Premises and conventions

A flat film of SiO₂ of thickness x(t), with x(0) = x₀, covers a silicon substrate and is held in vacuum at a uniform, constant temperature T. The problems rest on the following premises, taken to hold down to x = 0.

(P1) The film stays continuous, laterally uniform and in contact with the silicon. No voids open, and the film contains a constant number N_ox of SiO₂ units per unit volume.

(P2) Oxide is consumed by reaction with silicon at the buried interface. The oxide does not evaporate, no oxidant arrives, and the silicon takes up no oxygen.

(P3) The product, SiO, dissolves in the oxide as a dilute solute of number density c without changing its volume. It moves by Fick's law with a constant diffusivity D and does not react on the way.

(P4) The interface reaction is in local equilibrium, which holds c at a value C there.

(P5) The free surface is a perfect sink: c = 0 there.

The coordinate z is fixed in the oxide and runs from the free surface, z = 0, to the interface, z = x(t). Since no oxide is removed at the free surface, that surface stays at z = 0 while the interface moves toward it. The flux J counts SiO molecules per unit area and time and is positive toward the vacuum, so J = D ∂c/∂z. Conservation of SiO inside the film gives

∂c/∂t = D ∂²c/∂z², with c(0, t) = 0 and c(x, t) = C. (1)

Problem 1. Bookkeeping at the interface

(a) Balance the reaction and find the depth s of silicon consumed when the film has thinned from x₀ to x. The substrate has N_Si atoms per unit volume.
(b) Derive the equation of motion of the interface.

Solution

(a) One SiO₂ unit has two oxygen atoms and therefore yields two SiO molecules. These need two silicon atoms, of which the oxide supplies one and the substrate the other:

Si + SiO₂ → 2 SiO.

Equal numbers of substrate atoms and oxide units are consumed, so N_Si s = N_ox(x₀ − x), or

s = (N_ox/N_Si)(x₀ − x). (2)

By (P1) the film follows the receding silicon. Relative to the bulk of the substrate, the free surface therefore drops by s + (x₀ − x).

(b) Per unit area the film holds 2N_ox x oxygen atoms in its network and ∫₀ˣ c dz in dissolved SiO. By (P2) this total changes through the outflow at the free surface:

d/dt [2N_ox x + ∫₀ˣ c dz] = −D (∂c/∂z)₀.

A subscript on the gradient gives the value of z at which it is taken. Leibniz's rule and (1) give

d/dt ∫₀ˣ c dz = C dx/dt + D (∂c/∂z)ₓ − D (∂c/∂z)₀.

The surface terms cancel, leaving

(2N_ox + C) dx/dt = −D (∂c/∂z)ₓ. (3)

The term 2N_ox counts the SiO made from a consumed slice of oxide, and the term C counts the SiO already dissolved in that slice.

Problem 2. The interface concentration

Dissolved SiO has the chemical potential μ = μ° + k_B T ln(c/c°), where c° is a fixed reference density and k_B is Boltzmann's constant. The two solids have their bulk chemical potentials μ_Si and μ_ox per formula unit. Find C and state its dependence on film thickness and substrate orientation.

Solution

Local equilibrium of the reaction requires 2μ = μ_Si + μ_ox at c = C. Define the standard free energy of reaction per SiO₂ unit as Δg = 2μ° − μ_Si − μ_ox = Δh − TΔσ, with enthalpy Δh and entropy Δσ. Then 2k_B T ln(C/c°) = −Δg, so

C = c° exp[−Δg/(2k_B T)] = c° exp[Δσ/(2k_B)] exp[−Δh/(2k_B T)]. (4)

The factor 2 in the exponents arises because one reaction event makes two molecules. Equation (4) is built from bulk quantities, so C depends neither on x nor on the orientation of the substrate. At fixed temperature it stays constant while the film thins.

Problem 3. The quasi-steady flux

The quasi-steady approximation omits the storage of SiO in the film: ∂c/∂t is dropped from (1), and C is dropped beside 2N_ox in (3). Find the profile, the flux and the thinning rate.

Solution

With ∂²c/∂z² = 0 the profile is linear, and the boundary values fix it as c = Cz/x. The flux is then the same at every depth:

J = DC/x. (5)

Equation (3) becomes 2N_ox dx/dt = −J, which states that one oxide unit disappears for every two molecules that escape. Hence

dx/dt = −DC/(2N_ox x). (6)

The thinning speeds up with time, because the same concentration difference acts across a shrinking distance.

Problem 4. Thinning law and lifetime

(a) Integrate (6) and find the lifetime τ of the film.
(b) Find J(t) and check the total amount of SiO released.
(c) Let D = D₀ exp[−E_D/(k_B T)], and take D₀, E_D, Δh, Δσ and N_ox to be independent of temperature. Find the activation energy of τ.

Solution

(a) Multiplying (6) by 2x gives d(x²)/dt = −DC/N_ox. The factor 2 from differentiating x² cancels the stoichiometric factor 2. By Problem 2 the right side is constant, so

x² = x₀² − DCt/N_ox. (7)

The film is gone when x = 0, which happens at

τ = N_ox x₀²/(DC). (8)

Equivalently, x = x₀√(1 − t/τ). Doubling the initial thickness quadruples the lifetime. Half the thickness remains at t = 3τ/4, so the second half is removed in the last quarter of the lifetime. D and C enter (7) as a product, and a thickness record that follows (7) cannot separate them.

(b) Inserting x(t) in (5) gives

J(t) = J₀/√(1 − t/τ), with J₀ = DC/x₀ = N_ox x₀/τ. (9)

The flux diverges as t approaches τ, but its integral is finite. With u = t/τ, the number released per unit area is

J₀τ ∫₀¹ (1 − u)^(−1/2) du = 2J₀τ = 2N_ox x₀.

This is two molecules for each oxide unit initially present, as the reaction demands.

(c) By (4), the product DC is proportional to exp[−E/(k_B T)], where

E = E_D + Δh/2.

For films of equal initial thickness held at temperatures T and T₂, (8) then gives

τ(T₂) = τ(T) exp[(E/k_B)(1/T₂ − 1/T)]. (10)

Problem 5. The error of the quasi-steady approximation

Return to the full equations (1) and (3), with any initial profile between 0 and C, and consider a solution that is smooth for t > 0 until the film vanishes. Use the moment M(t) = ∫₀ˣ z c dz to bound the errors of (7) and (8) in terms of ε = C/N_ox.

Solution

Leibniz's rule and (1) give

dM/dt = Cx dx/dt + D ∫₀ˣ z (∂²c/∂z²) dz.

Integration by parts turns the last integral into x(∂c/∂z)ₓ − C, since c rises from 0 to C across the film. Eliminating the gradient with (3),

dM/dt = Cx dx/dt − (2N_ox + C)x dx/dt − DC = −N_ox d(x²)/dt − DC.

With M₀ = M(0), integration over time yields

N_ox x² + M = N_ox x₀² + M₀ − DCt. (11)

The maximum principle for the diffusion equation keeps c between 0 and C. This has two consequences. First, the gradient at the interface cannot be negative, so by (3) the film does not grow. Second, 0 ≤ M ≤ Cx²/2.

Both M and M₀ therefore lie between 0 and Cx₀²/2. By (11), x² differs from the value (7) by (M₀ − M)/N_ox, whose magnitude is at most εx₀²/2.

At the time t_end when the film vanishes, M vanishes with it, and (11) gives t_end = τ + M₀/(DC). Hence

τ ≤ t_end ≤ τ(1 + ε/2). (12)

A film that starts free of SiO has M₀ = 0 and t_end = τ. A film that starts with the linear profile has M₀ = Cx₀²/3 and t_end = τ(1 + ε/3). The condition C ≪ N_ox is thus sufficient for (8). Since ε = (x₀²/D)/τ, the same condition says that the diffusion time x₀²/D is short compared with the lifetime.

Problem 6. How good the sink must be

Replace (P5) by the surface law J = v(c_s − c_b). Here v is a desorption velocity, c_s is the concentration just inside the free surface, and c_b < C is the constant concentration that would be in equilibrium with the SiO in the surrounding gas. Find the quasi-steady lifetime τ′. For each imperfection taken separately, find the condition for τ′ to exceed τ by no more than a fraction δ.

Solution

The same flux crosses the film and the surface, so C − c_s = Jx/D and c_s − c_b = J/v. Adding these relations and writing L = D/v gives

J = D(C − c_b)/(x + L).

The balance 2N_ox dx/dt = −J separates into 2(x + L) dx = −D(C − c_b) dt/N_ox. Integration from x₀ to 0 gives

τ′ = N_ox(x₀² + 2Lx₀)/[D(C − c_b)] = τ(1 + 2L/x₀)/(1 − c_b/C). (13)

Both imperfections lengthen the lifetime, and (8) is recovered for L ≪ x₀ and c_b ≪ C. The requirement τ′ ≤ (1 + δ)τ becomes

v ≥ 2D/(δx₀) when c_b = 0, and c_b ≤ Cδ/(1 + δ) when L = 0. (14)

Problem 7. A thermal oxide on Si(111)

A thermal oxide of 100 nm on Si(111) is held in vacuum at 1200 °C, that is 1473 K. Treat it as a model system obeying (P1) to (P5), with these assumed parameters:

N_ox = 2.2 × 10²² cm⁻³ and N_Si = 5 × 10²² cm⁻³;
D = 10⁻¹¹ cm²/s and C = 10¹⁷ cm⁻³ at this temperature;
E_D = 3 eV and Δh = 4 eV.

All numerical results below belong to this model.

(a) Find the lifetime, the initial flux and the initial thinning rate, and tabulate the course of the thinning.
(b) Find the thickness lost in 10 h, and the thickest film that would vanish in that time.
(c) Find the depth of silicon consumed over the lifetime, also as a number of (111) bilayers of a diamond lattice.
(d) Bound the quasi-steady error, and find the sink conditions for δ = 1 %.
(e) Compare the lifetime with that at 1300 °C.

Solution

(a) The orientation does not enter (8), because C is independent of it by Problem 2 and D and N_ox are properties of the oxide. The square of the thickness falls at the rate

DC/N_ox = 4.55 × 10⁻¹⁷ cm²/s = 16.4 nm²/h.

The lifetime is

τ = N_ox x₀²/(DC) = 2.20 × 10⁶ s = 611 h.

The initial flux is J₀ = 1.00 × 10¹¹ cm⁻² s⁻¹, and the initial thinning rate is J₀/(2N_ox) = 0.0818 nm/h. Equations (7) and (9) give the later values:

t/τ | t (h) | x (nm) | J (cm⁻² s⁻¹)
1/4 | 153 | 86.6 | 1.15 × 10¹¹
1/2 | 306 | 70.7 | 1.41 × 10¹¹
3/4 | 458 | 50 | 2.00 × 10¹¹
9/10 | 550 | 31.6 | 3.16 × 10¹¹

(b) In 10 h the square of the thickness falls by DCt/N_ox = 164 nm². The film is then 99.2 nm thick and has lost 0.822 nm. The same decrease in x² removes any film with an initial thickness up to √(DCt/N_ox) = 12.8 nm. This exceeds the loss from the thick film because, by (5), a thinner film passes a larger flux.

As the time t at 1200 °C increases, the thickness (7) falls ever more steeply, as plotted for films of 100 nm and 50 nm with the same D, C and N_ox. The thicker film vanishes at 611 h, when the straight line that continues its initial slope has fallen only to x₀/2. The film of half the initial thickness lasts a quarter as long, 153 h.

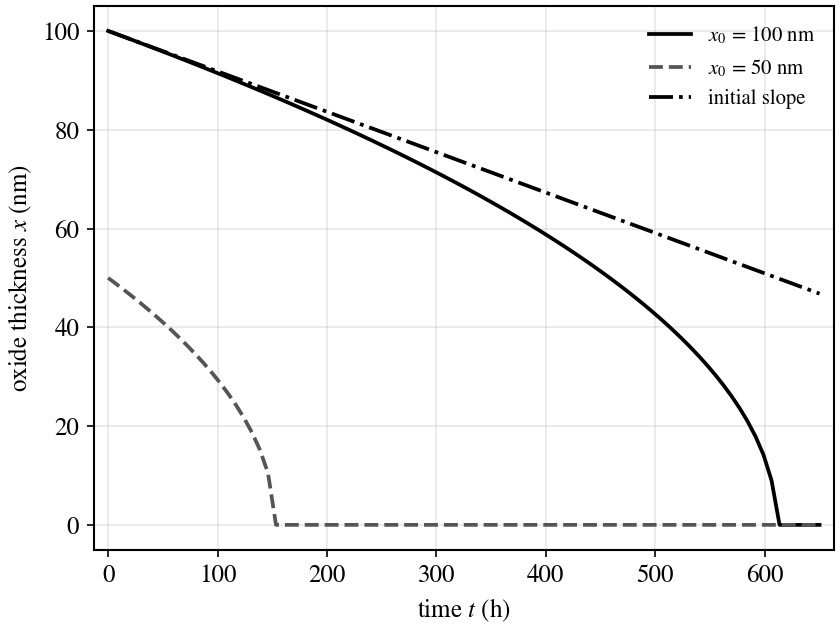

(c) Equation (2) with x = 0 gives s = 44 nm, so the bare silicon surface ends up 144 nm below the original oxide surface. The diamond lattice has 8 atoms per cubic cell, so its lattice constant is a = (8/N_Si)^(1/3) = 0.543 nm. Its (111) bilayers repeat at a distance a/√3 = 0.313 nm. The reaction therefore consumes about 140 bilayers, while releasing 2N_ox x₀ = 4.40 × 10¹⁷ SiO molecules per cm².

(d) The diffusion time is x₀²/D = 10 s, and ε = 4.55 × 10⁻⁶. By (12), the lifetime from the full time-dependent equations exceeds τ by a fraction of at most 2.27 × 10⁻⁶.

By (14), the lifetime stays within 1 % of τ if v ≥ 2.00 × 10⁻⁴ cm/s with no SiO in the gas, or if c_b ≤ 9.90 × 10¹⁴ cm⁻³ with instantaneous desorption.

(e) The activation energy is E = E_D + Δh/2 = 5 eV. By (10), raising the temperature to 1300 °C shortens the lifetime by a factor of 12.2. The void-free model film of 100 nm thus lasts 50.0 h at 1300 °C, against 611 h at 1200 °C.